## Response of the aliasing error to slope, drive and sampling

**Question.** A model SiGe HBT at 77 K has an assumed exponential slope of 20 mV per decade of collector current, standing for the outcome of a slope measurement. Its base-emitter voltage swings sinusoidally with amplitude 25 mV about a bias at which the current is 1 mA. A harmonic-balance program samples the current at $N=$ 16 uniform points per period and computes harmonic $k=$ 3. How does the aliasing error respond when each of the following is changed alone?

1. The slope steepens to the thermal value $(k_BT/q)\ln 10$, with the bias current held fixed.
2. The amplitude falls to 20 mV.
3. The number of samples rises to 20.
4. The mean current, $k=0$, is computed instead.
5. The bias current doubles.

### The error

Let $S$ be the slope in volts per decade and $V_1$ the amplitude. The model is quasi-static and exponential over the whole swing:

$$i(\theta)=I_0e^{x\cos\theta},\qquad x=\frac{V_1\ln 10}{S}.$$

The Fourier series is $i=I_0\sum_n I_n(x)e^{in\theta}$, where $I_n$ is the modified Bessel function and $I_{-n}=I_n$ for integer $n$. The true coefficient is therefore $c_k=I_0I_k(x)$. The computed one is

$$C_k=\frac1N\sum_{j=0}^{N-1}i(\theta_j)e^{-ik\theta_j},\qquad \theta_j=\frac{2\pi j}{N}.$$

Insert the series, which converges absolutely. The average of $e^{i(n-k)\theta_j}$ over the samples is 1 if $n=k+mN$ with integer $m$, and 0 otherwise. Hence

$$C_k=I_0\sum_{m=-\infty}^{\infty}I_{k+mN}(x).$$

Subtracting the term $m=0$ gives the error

$$\Delta_k=C_k-c_k=I_0\sum_{m=1}^{\infty}\left[I_{mN-k}(x)+I_{mN+k}(x)\right].$$

For $N>2k\ge0$ the lowest order present is $p=N-k$. Its Bessel function is

$$I_p(x)=\frac{(x/2)^p}{p!}\,B_p,\qquad B_p=\sum_{s=0}^{\infty}\frac{(x^2/4)^s}{s!\,(p+1)\cdots(p+s)}.$$

Each factor in the product is at least $p+1$, so for $x>0$

$$1<B_p\le \exp\!\left[\frac{x^2}{4(p+1)}\right].$$

The leading term of an alias of higher order $r$ is smaller than that of order $p$ by a factor of at most $[x/(2p+2)]^{r-p}$. Thus, for $x^2\ll4(p+1)$,

$$\Delta_k\simeq g_kI_0\frac{(x/2)^{N-k}}{(N-k)!},\qquad g_0=2,\quad g_{k\ge1}=1.$$

The factor 2 at $k=0$ arises because the aliases $m=1$ and $m=-1$ then have the same order.

### Prediction by reasoning

Every term of $\Delta_k$ is positive for $x>0$, so the computed coefficient is too large.

**Slope and amplitude.** A steeper slope raises $x$, and a smaller amplitude lowers it. The power series of $\Delta_k$ in $x$ has positive coefficients and starts at $x^p$, so the error moves in the same direction as $x$. The leading estimate of the change is the factor $(x'/x)^p$. Because $\Delta_k/x^p$ itself increases with $x$, the true factor lies above this estimate when $x$ rises and below it when $x$ falls.

**Samples.** Going from $N$ to $N'>N$ multiplies the leading error by

$$\left(\frac{x}{2}\right)^{N'-N}\frac{(N-k)!}{(N'-k)!}.$$

Each added sample contributes a factor $x/2$ divided by the new order. The error falls if $x/2$ is smaller than these orders.

**Harmonic.** Going from $k$ to 0 multiplies the leading error by

$$2\left(\frac{x}{2}\right)^k\frac{(N-k)!}{N!}.$$

The order rises by $k$, which lowers the error here despite the factor 2.

**Bias current.** Both $C_k$ and $c_k$ are proportional to $I_0$. Doubling it doubles $\Delta_k$ and leaves $\Delta_k/c_k$ unchanged.

### Calculation

The starting drive is $x=$ 2.88, and $x^2/[4(p+1)]=$ 0.148. The starting error is 2.11 × 10⁻¹¹ A, or 2.60 × 10⁻⁸ of the true coefficient. The thermal slope is 15.3 mV per decade, which raises $x$ to 3.77.

The estimated factors below come from the leading formula. The full factors come from the alias sum through $m=3$.

| Change | Estimated factor | Full factor | New error (A) |
|---|---:|---:|---:|
| Thermal slope | 33.1 | 36.8 | 7.77 × 10⁻¹⁰ |
| Smaller amplitude | 0.0550 | 0.0521 | 1.10 × 10⁻¹² |
| More samples | 7.51 × 10⁻⁵ | 7.27 × 10⁻⁵ | 1.54 × 10⁻¹⁵ |
| Mean current | 0.00177 | 0.00173 | 3.65 × 10⁻¹⁴ |
| Doubled bias current | 2 | 2 | 4.23 × 10⁻¹¹ |

All signs agree with the reasoning. The full factor exceeds the estimate for the steeper slope and lies below it for the smaller amplitude, as predicted.

The changes can also be set against each other. With the thermal slope, one additional sample leaves the error of harmonic 3 above its starting value, while two additional samples bring it below. The steeper slope in this model therefore costs two samples per period if the original absolute error is to be kept.

How many additional samples offset a steeper slope? The plot shows the error of harmonic 3 against $S$ for the original sampling and for one and two additional samples per period, with the amplitude held at 25 mV and the bias current at 1 mA. At the thermal slope, only the curve with two additional samples lies below the starting error.

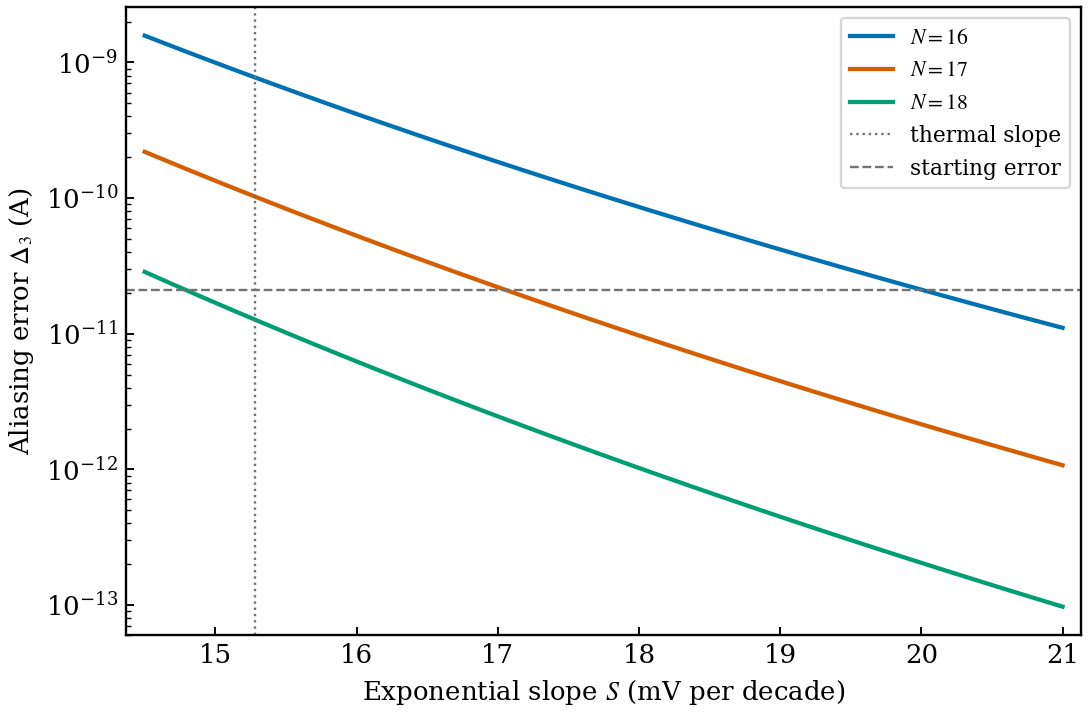

